Masson polymer equations for the activity of MO in MO–SiO₂ melts

1. Model and result

A melt of SnO and SiO₂ is modelled as a liquid of one cation, M²⁺ = Sn²⁺, with oxide ions O²⁻ and silicate ions built from SiO₄ units. The ions contain no rings. A silicate ion of n units then has n − 1 bridging oxygens, the formula SiₙO₃ₙ₊₁ and the charge −2(n + 1).

Two silicate ions condense when two singly bonded oxygens, one from each ion, are replaced by one bridging oxygen and one free O²⁻. For the smallest ions this reads

2 SiO₄⁴⁻ = Si₂O₇⁶⁻ + O²⁻, with equilibrium constant k.

Let X be the mole fraction of SiO₂ in the binary MO–SiO₂, with 0 < X < 1/2, and let y denote a fraction of the total number of anions. The activity a of MO refers to pure liquid MO, taken as M²⁺ and O²⁻. In Temkin's ideal ionic mixture a is the cation fraction of M²⁺ times the anion fraction of O²⁻. With a single cation the first factor is 1, so a = y(O²⁻).

The allowed shapes are fixed by a counting rule. Each unit has one donor site and q acceptor sites, and a bridge joins the free donor of one ion to a free acceptor of another. An ion thus keeps one free donor, on the unit called its root. Two cases are treated:

- q = 1 gives linear chains. Two of the four corners of each unit take part.
- q = 3 gives branched ions. All four corners take part. Structures with different roots or different occupied acceptors are counted separately.

Every donor–acceptor pair has the same constant κ, whatever the sizes of the two ions. Two single units can join at q acceptor sites, so k = qκ.

The result to be derived is

1/X = 2 + 1/(1 − a) − q/[1 + a(q/k − 1)].   (1)

Written out, the two cases are

linear: 1/X = 2 + 1/(1 − a) − 1/[1 + a(1/k − 1)],
branched: 1/X = 2 + 1/(1 − a) − 3/[1 + a(3/k − 1)].

2. Composition balance

Per mole of anions, let P be the amount of silicate ions and S the amount of silicon. Then P = 1 − a.

An ion SiₙO₃ₙ₊₁ with its cations is equivalent to n SiO₂ and n + 1 MO. An oxide ion with its cation is equivalent to one MO. Per mole of anions the melt therefore contains S of SiO₂ and a + S + P = 1 + S of MO. Hence

X = S/(1 + 2S), 1/X = 2 + 1/S, S = X/(1 − 2X).   (2)

It remains to find S as a function of a and k. The two derivations do this separately.

3. First derivation: mass action and a sum over structures

Let structure j attach by its donor to one specified free acceptor of structure i. The law of mass action, written in anion fractions, gives

y(ij) a = κ y(i) y(j).

Let y₁ be the fraction of single units. Building a structure of n units takes n − 1 such steps, so each particular structure of n units has the fraction y₁(κy₁/a)ⁿ⁻¹.

The sum over all structures follows from their construction. A structure is a root unit with q acceptor sites, and each site is either free or carries the donor of another structure. A free site contributes the factor 1. A site carrying structure j contributes κy(j)/a. Summed over all possibilities, each site contributes 1 + u, where

u = κP/a.

The total fraction of silicate ions therefore obeys

P = y₁(1 + u)^q.   (3)

For q = 1 this is the sum of the geometric series y₁[1 + κy₁/a + (κy₁/a)² + …]. For q = 3, expansion in powers of y₁ gives 1, 3 and 12 structures with one, two and three units. The constant for adding a single unit to the two-unit ions, all structures taken together, is then 12κ²/(3κ) = 4k/3. In the branched case the equality of constants thus refers to each pair of sites. In the linear case it also holds for whole ions.

The silicon content weights each structure by its number of units n. At fixed a and κ the contribution of a structure of n units to P is proportional to y₁ⁿ, so

S = y₁ dP/dy₁, or S/P = d ln P/d ln y₁.

The logarithm of (3) is ln P = ln y₁ + q ln(1 + u). Since u is proportional to P at fixed a and κ, d ln u = d ln P, and

d ln P = d ln y₁ + [qu/(1 + u)] d ln P.

Solving for the derivative gives

P/S = 1 − qu/(1 + u).   (4)

Division by P = 1 − a gives

1/S = 1/(1 − a) − qu/[P(1 + u)].

With u = κP/a and κ = k/q, the last term becomes

qu/[P(1 + u)] = qκ/(a + κP) = qk/[qa + k(1 − a)] = q/[1 + a(q/k − 1)].

Insertion of 1/S into (2) yields (1).

A finite positive S requires 1 − (q − 1)u > 0. For linear chains this holds for every a between 0 and 1. For branched ions it means u < 1/2, or

a > 2k/(2k + 3).   (5)

As a falls to this bound, S grows without limit and X approaches 1/2.

4. Second derivation: minimum of the Gibbs energy

This route starts from amounts of matter and contains no law of mass action and no sum over ion sizes. Take M moles of MO and N moles of SiO₂, with M > N, and let m be the unknown amount of silicate ions.

Without rings there are N − m moles of bridges. The silicate ions hold the equivalent of N + m moles of MO, which leaves M − N − m moles of O²⁻. The total amount of anions is

A = (M − N − m) + m = M − N.

Condensation thus leaves A unchanged.

The number of configurations has two factors. In the following count the symbols stand for numbers of particles.

First, the silicate ions occupy m of the A anion positions, one position per ion of any size. This gives the binomial coefficient C(A, m).

Second, N units are distributed over m ordered ions. The N units have qN acceptor sites, of which N − m are occupied, and these can be chosen in C(qN, N − m) ways. Each choice defines a sequence of N units with stated occupied sites. By the cycle lemma, m of the N cyclic shifts of such a sequence encode an ordered set of m rooted structures. The count is therefore (m/N) C(qN, N − m).

For large numbers, Stirling's formula gives the logarithm of the product. The prefactor m/N does not contribute at leading order. In molar amounts the configurational entropy is Rσ, with

σ = A ln A − m ln m − (A − m) ln(A − m) + qN ln(qN) − (N − m) ln(N − m) − [(q − 1)N + m] ln[(q − 1)N + m].

Let g(MO) and g(M₂SiO₄) be the molar Gibbs energies of the liquids of O²⁻ and of single SiO₄⁴⁻ units with their cations. Each mole of bridges, together with the MO it releases, adds −RT ln κ. The Gibbs energy is

G = (M − 2N) g(MO) + N g(M₂SiO₄) − (N − m) RT ln κ − RTσ.

At equilibrium G is a minimum with respect to m at fixed M and N. Differentiation gives

∂G/∂m = RT ln κ − RT ln{(A − m)(N − m)/(m[(q − 1)N + m])} = 0.

The second derivative is

∂²G/∂m² = RT{1/m + 1/(A − m) + 1/(N − m) + 1/[(q − 1)N + m]} > 0.

The first derivative runs from −∞ at m = 0 to +∞ at the smaller of A and N, so there is one minimum between these limits.

The activity follows from the same function. Because ∂G/∂m vanishes at equilibrium, the chemical potential of MO is the derivative of G with respect to M at fixed N and m:

μ(MO) = g(MO) − RT ∂σ/∂A = g(MO) + RT ln[(A − m)/A].

Hence a = (A − m)/A, which is the anion fraction of O²⁻. Division of all amounts by A gives m/A = 1 − a = P and N/A = S. The equilibrium condition becomes

k/q = a(S − P)/{P[(q − 1)S + P]}.   (6)

This equation is linear in S. Collecting the terms gives

S[qa − (q − 1)kP] = P(qa + kP).

Therefore

1/S = [qa − (q − 1)kP]/[P(qa + kP)] = 1/P − qk/(qa + kP).

With P = 1 − a the last term is q/[1 + a(q/k − 1)]. Since X = N/(M + N) and M = A + N, also 1/X = 2 + A/N = 2 + 1/S, and (1) follows again.

5. Small and large k

For k → 0 at fixed a > 0, the last term of (1) vanishes in both cases. Then 1/X = 2 + 1/(1 − a), and

a = (1 − 3X)/(1 − 2X) for X < 1/3.

In this limit every silicon atom is in a single SiO₄⁴⁻ unit. For 1/3 ≤ X < 1/2, equation (6) instead gives a → 0, because P ≤ 1 ≤ S.

For small X at fixed k, expansion of (4) gives S = P + kP² + O(P³) for both shapes. With S = X + 2X² + O(X³) this becomes

a = 1 − X + (k − 2)X² + O(X³).   (7)

The initial slope is −1 for every k. For k > 2 the activity starts above the line a = 1 − X.

For k → ∞ at fixed X the two shapes separate. In the linear case (6) reads k(1 − a)² = a(S − P). The right side is bounded by S, so a → 1 and

1 − a → √(S/k) = √{X/[k(1 − 2X)]}.

In the branched case (6) reads kP(2S + P) = 3a(S − P), which also forces P → 0, and

1 − a → 3/(2k).

The leading term depends on composition for chains and is independent of it for branched ions.

At equal k and X the branched melt has the higher activity. For a given P, the value of k required by (6) for branched ions is the value for chains times 3P/(2S + P), a factor below 1 because S > P. Both values fall as P rises, so at equal k the branched melt has the smaller P.

6. Worked case

For given S the equations can be solved for a. The linear case becomes

(k − 1)a² − (2k − 1 + S)a + k = 0.

The left side is k at a = 0 and −S at a = 1, so one root lies between them:

a = 2k/{2k − 1 + S + √[1 + 2(2k − 1)S + S²]}.

The branched case becomes (k − 3)P² + BP − 3S = 0, with B = 3 + (3 + 2k)S. Its left side is −3S at P = 0 and k + 2kS at P = 1, so again one root lies between:

a = 1 − 6S/{B + √[B² + 12(k − 3)S]}.

Take the assumed value k = 5 for the model melt. The activities below are results of this model and are not data for real SnO–SiO₂.

X = 0.1: linear a = 0.915, branched a = 0.922, limit k → 0 a = 0.875
X = 0.2: linear a = 0.833, branched a = 0.868, limit k → 0 a = 0.667
X = 0.3: linear a = 0.734, branched a = 0.828, limit k → 0 a = 0.250
X = 0.4: linear a = 0.575, branched a = 0.796, limit k → 0 a = 0

At X = 0.3 the mean number of silicon atoms per silicate ion, S/(1 − a), is 2.82 for chains and 4.36 for branched ions. As X approaches 1/2 the linear activity tends to 0, while the branched activity tends to the bound in (5), here 0.769.

The plot below shows the activity a of MO against X for linear and branched ions at k = 5, with the limit k → 0 and the bound in (5) for comparison. All three curves start from a = 1 with the same slope. The linear and branched curves then separate: the linear one falls to 0 at X = 1/2, while the branched one levels off towards the horizontal line.

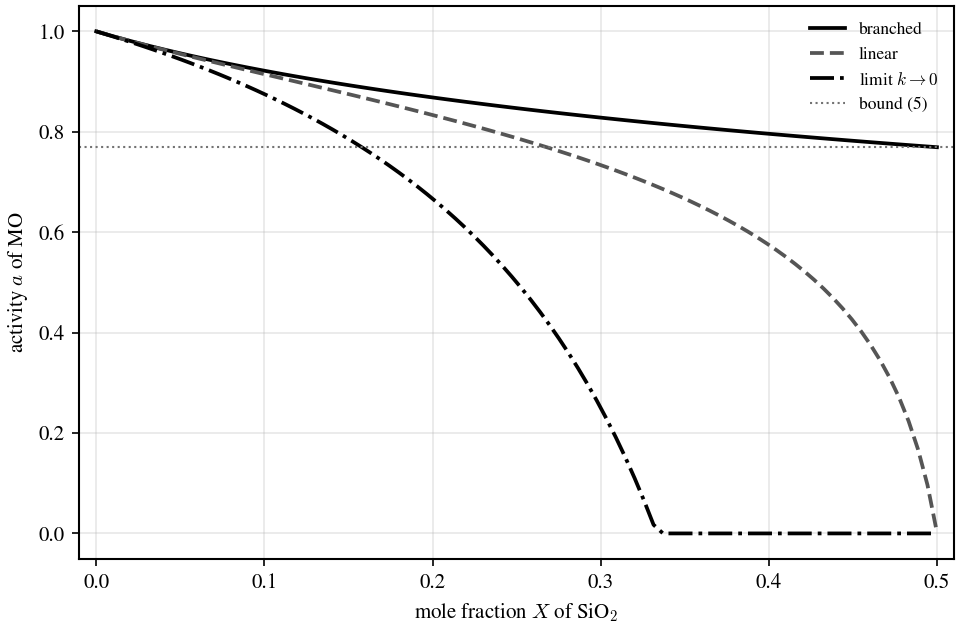

7. What each route assumes

Both routes use the same physical model: full dissociation into M²⁺ and anions, one kind of cation, silicate ions without rings, and one constant κ for every donor–acceptor pair. For q = 3 both also use the rooted counting of structures. The composition range is 0 < X < 1/2.

The first route assumes the law of mass action in anion fractions for each structure, and takes Temkin's expression for a as a separate premise. It also requires finite sums over ion sizes, which leads to (5) for branched ions.

The second route assumes a Gibbs energy with a constant contribution per bridge and an ideal configurational entropy, with one anion position for each ion of any size. It requires particle numbers large enough for Stirling's formula. Temkin's expression for a is then a consequence of the Gibbs energy, and the distribution of ion sizes is not needed.